## The model and the claim

**Lecturer:** Treat the free layer, of volume $V$ and saturation magnetization $M_s$, as one unit vector $\mathbf m$ at zero temperature. Its easy axis is perpendicular to the film, and the reference layer is fixed along that axis. Let $\hat{\mathbf z}$ point along the initial state, let $\theta$ and $\phi$ be the polar angles of $\mathbf m$, and write $u=\cos\theta$. The anisotropy field $H_k>0$ and an applied field $H=hH_k$ along $\hat{\mathbf z}$ give the effective field $H_z\hat{\mathbf z}$, with $H_z=H_k(u+h)$. In SI units the equation of motion is

$$\dot{\mathbf m}=-\gamma_0H_z\,\mathbf m\times\hat{\mathbf z}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma_0a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).\tag{1}$$

Here $\gamma_0=\mu_0|\gamma|$, with $\gamma$ the gyromagnetic ratio, and $\alpha>0$ is a constant Gilbert damping. The spin-transfer efficiency is $\eta/(1+qu)$, with $\eta>0$ and $|q|<1$, so the torque amplitude is

$$a=\alpha H_k\,\frac{j}{1+qu},\qquad j=\frac{\hbar\eta I}{2e\alpha\mu_0M_sVH_k}.\tag{2}$$

The current $I$ is constant and counts as positive when it drives $\mathbf m$ away from $\hat{\mathbf z}$. We take $h>-1$, so that the initial state is stable without current, and a small nonzero initial tilt, since every torque vanishes at $\theta=0$.

**Student:** Why should the efficiency depend on angle, and what fixes the sign of $q$?

**Lecturer:** Our junction model has a torque amplitude proportional to the voltage, and a conductance proportional to $1+q_0\cos\theta_r$, where $\theta_r$ is the angle to the reference layer and $0<q_0<1$. At constant current the voltage varies as the inverse of the conductance, which gives (2). Starting from the parallel state, $\theta_r=\theta$ and $q=q_0$ is positive. Starting from the antiparallel state, $\theta_r=\pi-\theta$ and $q=-q_0$.

The claim concerns the combination

$$D=1+2q+qh.\tag{3}$$

Just above the threshold current, the layer settles into stable small-angle precession if and only if $D<0$. Otherwise it switches.

**Student:** At threshold the torque cancels the damping, and a moment without net damping precesses. Why isn't that the end of it?

**Lecturer:** Because that cancellation holds at $\theta=0$. Both terms change as the cone opens, and we must find which one gains. We will do so twice, first with an amplitude equation and then with an energy balance.

## First route: the amplitude equation

**Lecturer:** Map the sphere onto the complex plane by

$$\zeta=\tan(\theta/2)\,e^{\mathrm i\phi},\qquad p=|\zeta|^2,\qquad u=\frac{1-p}{1+p}.$$

Logarithmic differentiation gives $\dot\zeta/\zeta=\dot\theta/\sin\theta+\mathrm i\dot\phi$. A velocity $v_\theta\mathbf e_\theta+v_\phi\mathbf e_\phi$ on the sphere therefore corresponds to $\dot\zeta=\zeta\,(v_\theta+\mathrm iv_\phi)/\sin\theta$.

Now translate (1) term by term. Since $-\mathbf m\times\hat{\mathbf z}=\sin\theta\,\mathbf e_\phi$, the field term becomes $\mathrm i\gamma_0H_z\zeta$. Since $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\mathbf e_\theta$, the spin torque becomes $\gamma_0a\zeta$.

**Student:** The damping term still contains the unknown $\dot{\mathbf m}$.

**Lecturer:** The operation $\mathbf m\times$ sends $\mathbf e_\theta$ to $\mathbf e_\phi$ and $\mathbf e_\phi$ to $-\mathbf e_\theta$, so it is multiplication by $\mathrm i$. The damping term becomes $\mathrm i\alpha\dot\zeta$, and $(1-\mathrm i\alpha)\dot\zeta=\gamma_0(a+\mathrm iH_z)\zeta$. Dividing,

$$\dot\zeta=\frac{\gamma_0}{1+\alpha^2}\Big[(a-\alpha H_z)+\mathrm i\,(H_z+\alpha a)\Big]\zeta .\tag{4}$$

The real part of the bracket governs the amplitude. With $\omega_K=\gamma_0H_k$ and $\tau=(1+\alpha^2)/(\alpha\omega_K)$,

$$\tau\dot p=2p\left[\frac{j}{1+qu}-(u+h)\right].\tag{5}$$

Expand about the initial state, using $u=1-2p+O(p^2)$:

$$\tau\dot p=2p\left[\frac{j}{1+q}-(1+h)+2p\left(1+\frac{qj}{(1+q)^2}\right)+O(p^2)\right].$$

The part of the bracket that is independent of $p$ changes sign at the threshold

$$j_c=(1+q)(1+h).\tag{6}$$

At that current the factor multiplying $2p$ inside the bracket is

$$1+\frac{q(1+h)}{1+q}=\frac{D}{1+q}.$$

**Student:** So there are two contributions. What are they?

**Lecturer:** The $1$ comes from the anisotropy. As the cone opens, $H_z$ falls and the damping weakens, which favors further growth. The second comes from the efficiency. For $q>0$ it rises with angle and also favors growth. For $q<0$ it falls, and it must fall fast enough to outweigh the first contribution.

Dropping terms of order $p^2$ and $(j-j_c)p$ inside the bracket leaves

$$\tau\dot p=\frac{2p}{1+q}\Big[(j-j_c)+2Dp\Big].\tag{7}$$

This is the amplitude equation of a Hopf bifurcation. For $D\neq0$ its nonzero stationary point is

$$p_*=-\frac{j-j_c}{2D},\qquad \theta_*^2\simeq4p_*=-\frac{2(j-j_c)}{D},\tag{8}$$

and a small deviation from it obeys

$$\tau\,\delta\dot p=\frac{4Dp_*}{1+q}\,\delta p .$$

Since $p_*$ must be positive, there are two cases. If $D<0$, the cone exists above threshold, grows continuously from zero and attracts its neighbors. If $D>0$, it exists below threshold and repels them. Above threshold both terms in (7) are then positive, and no small cone can stop the growth.

**Student:** A constant $p$ could be a static tilt. How do you know it precesses?

**Lecturer:** On the cone $a=\alpha H_z$, so the imaginary part of (4) gives $\dot\phi=\gamma_0H_z$. At small angle this tends to $\omega_K(1+h)$, which is positive.

**Student:** I accept the criterion, but not the word "switches". For $D>0$ you have shown that $p$ outgrows your expansion. It might stop at a large angle. And (7) decides nothing at $D=0$.

## Second route: the energy balance

**Lecturer:** Then start again from (1), with no expansion in angle. Define $S=M_sV/|\gamma|$ and $\omega=\gamma_0H_z=\omega_K(u+h)$. The magnetic energy and its slope are

$$E=-S\omega_K\left(\tfrac12u^2+hu\right),\qquad \frac{dE}{du}=-S\omega .$$

Take the scalar product of (1) with $\mathbf m\times\dot{\mathbf m}$. The left side gives zero. On the right, the three terms give $-\omega\dot u$, $\alpha|\dot{\mathbf m}|^2$ and $-\gamma_0a\,\dot{\mathbf m}\cdot(\hat{\mathbf z}\times\mathbf m)$. Because $\dot E=-S\omega\dot u$, it follows that

$$\dot E=S\gamma_0a\,\dot{\mathbf m}\cdot(\hat{\mathbf z}\times\mathbf m)-\alpha S|\dot{\mathbf m}|^2 .\tag{9}$$

The first term is the power supplied by the spin torque, and the second is the dissipation.

**Student:** That still needs $\dot{\mathbf m}$, so you have to solve the motion after all.

**Lecturer:** Suppose the damping is weak, with $j$ held fixed. Both terms in (9) already carry one factor of $\alpha$, the first through (2). To first order we may thus evaluate them on the orbit without damping or current. That orbit is a circle of constant $u$, with $\dot{\mathbf m}=\omega\,\hat{\mathbf z}\times\mathbf m$. Both powers are constant around it, so their averages over a turn are

$$P_{\rm in}=S\gamma_0a\,\omega\sin^2\theta,\qquad P_{\rm loss}=\alpha S\omega^2\sin^2\theta .$$

Inserting (2),

$$\dot E=\alpha S\omega_K\,\omega\,\frac{1-u^2}{1+qu}\,\big[j-f(u)\big],\qquad f(u)=(u+h)(1+qu).\tag{10}$$

So $f(u)$ is the current that sustains the orbit $u$. The smallest orbits need $f(1)=(1+q)(1+h)$, which is the threshold $j_c$.

**Student:** Balance is not stability. What happens if I disturb a balanced orbit?

**Lecturer:** In the initial well $\omega>0$, so extra energy means smaller $u$. The wider orbit sheds that energy if it needs more current than is supplied. A balanced orbit is therefore stable where

$$f'(u)=1+2qu+qh<0$$

and unstable where $f'(u)>0$. For the smallest orbits the slope is $f'(1)=1+2q+qh=D$, and we have the criterion again. Because $f$ is quadratic, we can write it in full as

$$f(u)=j_c-D(1-u)+q(1-u)^2 .\tag{11}$$

For $D\neq0$, the solution of $f(u_*)=j$ that starts from $u=1$ at threshold is

$$1-u_*=\frac{D-\operatorname{sgn}(D)\sqrt{D^2+4q(j-j_c)}}{2q},\tag{12}$$

with $q=0$ understood as a limit. To first order in $j-j_c$ it gives $\theta_*^2=-2(j-j_c)/D$, in agreement with (8).

**Student:** Now rule out the large cone.

**Lecturer:** Write (11) as

$$j_c-f(u)=(1-u)\big[D-q(1-u)\big].$$

The square bracket is linear in $u$. It equals $D$ at $u=1$ and $1+qh$ at $u=-1$. Suppose $D\ge0$. If $q<0$, then $1+qh=D-2q>0$. If $q\ge0$, then $1+qh\ge1-q>0$, because $h>-1$. The bracket is thus positive for all $-1\le u<1$, and no orbit needs as much current as the threshold.

Dividing (10) by $dE/du$ gives

$$\dot u=-\alpha\omega_K\,\frac{1-u^2}{1+qu}\,\big[j-f(u)\big].\tag{13}$$

For $j>j_c$ this is negative at every angle between the poles, so $u$ runs to $-1$. That includes the case $D=0$. The reversed state is an energy minimum if $h<1$, and the layer then stays there when the current is removed.

**Student:** You divided by $\omega$. For $|h|<1$ it vanishes at the top of the barrier, $u=-h$, where there is no precession to average over.

**Lecturer:** On that circle use (1) directly. With $H_z=0$ its components are $\dot\theta=\gamma_0a\sin\theta-\alpha\sin\theta\,\dot\phi$ and $\sin\theta\,\dot\phi=\alpha\dot\theta$. Hence $\dot\theta=\gamma_0a\sin\theta/(1+\alpha^2)>0$, and the spin torque carries the layer across.

## The parallel junction

**Student:** My junction starts parallel, with $q>0$. Can't I make $D$ negative with an opposing field?

**Lecturer:** You would need $h<-2-1/q$, and there the initial state is already unstable without current. For $h>-1$ and $q>0$,

$$D=(1+q)+q(1+h)>1 .$$

The parallel state of this model therefore switches at onset. Since $2+h$ is positive, the condition $D<0$ can be written as

$$q<-\frac{1}{2+h},\tag{14}$$

so stable precession needs an efficiency that falls as the layer leaves its initial state. The antiparallel start can supply that. At zero field it requires $q_0>1/2$, which means a resistance ratio $R_{AP}/R_P=(1+q_0)/(1-q_0)$ above 3.

**Student:** Show me both starts for one junction.

**Lecturer:** Take a model junction at zero field with an assumed $q_0$ of 0.6, so that its resistance ratio is 4.0. Set the current a fraction 0.01 away from threshold, on the side where the small cone exists. The first route gives the angle $2\arctan\sqrt{p_*}$ from (8), and the second gives $\arccos u_*$ from (12).

| Quantity | Parallel start | Antiparallel start |
|---|---|---|
| $q$ | 0.60 | -0.60 |
| $D$ | 2.20 | -0.20 |
| Threshold $j_c$ | 1.600 | 0.400 |
| Applied $j$ | 1.584 | 0.404 |
| Cone angle, first route | 6.90° | 11.4° |
| Cone angle, second route | 6.92° | 11.9° |
| Slope $f'(u_*)$ | 2.19 | −0.174 |
| Character of the cone | unstable, below threshold | stable, above threshold |

For the antiparallel start, the stable branch ends at the maximum of $f$. From (11), this lies at $1-u=D/(2q)$ and has the height $j_c-D^2/(4q)$. In our model that is a cone of 33.6° at a current 4.2 percent above threshold. At higher current $j>f(u)$ everywhere, and this state switches too.

The cone angle $\theta$ fixes the current that sustains the orbit, plotted here as the excess over threshold for the antiparallel start with $q$ = -0.6 at zero field. The first route, $j=j_c-2D\tan^2(\theta/2)$ from (8), agrees with $f(u)$ at small angles but keeps rising, so it misses the maximum at 33.6°. The applied current meets $f$ twice: at the stable cone of 11.9° on the rising side, and at a wider, unstable cone on the falling side.

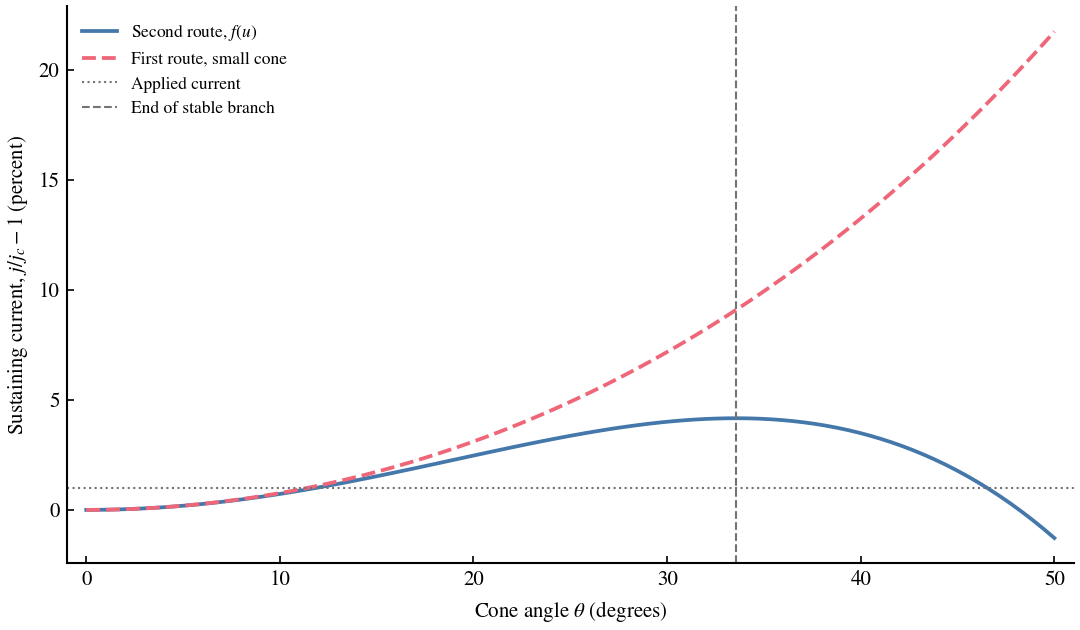

## What each route assumes

**Student:** The two routes agree, but they could share a bad premise. What went into both?

**Lecturer:** Both rest on (1) and (2). That means one rigid moment, no thermal noise, constant damping, and a spin torque of the damping-like form with no field-like term. The easy axis, the field and the reference layer share one axis. We took $|q|<1$, $h>-1$ and a constant current. Their agreement checks the deductions from these premises.

The electrical condition enters through (2). At constant voltage our junction model has a torque amplitude independent of angle. We must then put $q=0$ in the torque, so $D=1$ and both starts switch.

**Student:** And what does each route add?

**Lecturer:** The first adds $p\ll1$, $D\neq0$, and a current so close to threshold that $4|q(j-j_c)|\ll D^2$. Under these conditions (12) reduces to (8). It places no restriction on the size of $\alpha$. It uses the axial symmetry to make the amplitude equation independent of $\phi$. It delivers the existence and stability of the small cone, and makes no statement about large angles.

The second allows any angle, but adds a separation of time scales: $\alpha\ll1$ and $\gamma_0a\ll|\omega|$, so that the orbit changes little in one turn. It uses the axial symmetry to make the unperturbed orbits circles. It delivers all the balanced orbits and the switching verdict, with the barrier top treated separately.

**Student:** Then switching is unproved for strong damping, and also in the strip beside the barrier top where $|\omega|$ is small.

**Lecturer:** Equation (5), taken before the expansion, closes both gaps. Substitute $\dot u=-2\dot p/(1+p)^2$ and $4p/(1+p)^2=1-u^2$ to get

$$\tau\dot u=-\frac{1-u^2}{1+qu}\,\big[j-f(u)\big].$$

This is (13) with the rate divided by $1+\alpha^2$, and it involves no averaging. Its zeros and signs are the same for every $\alpha>0$. Within the shared premises, onset leads to stable small-angle precession when $1+2q+qh<0$ and to switching otherwise, and the parallel junction with positive $q$ switches.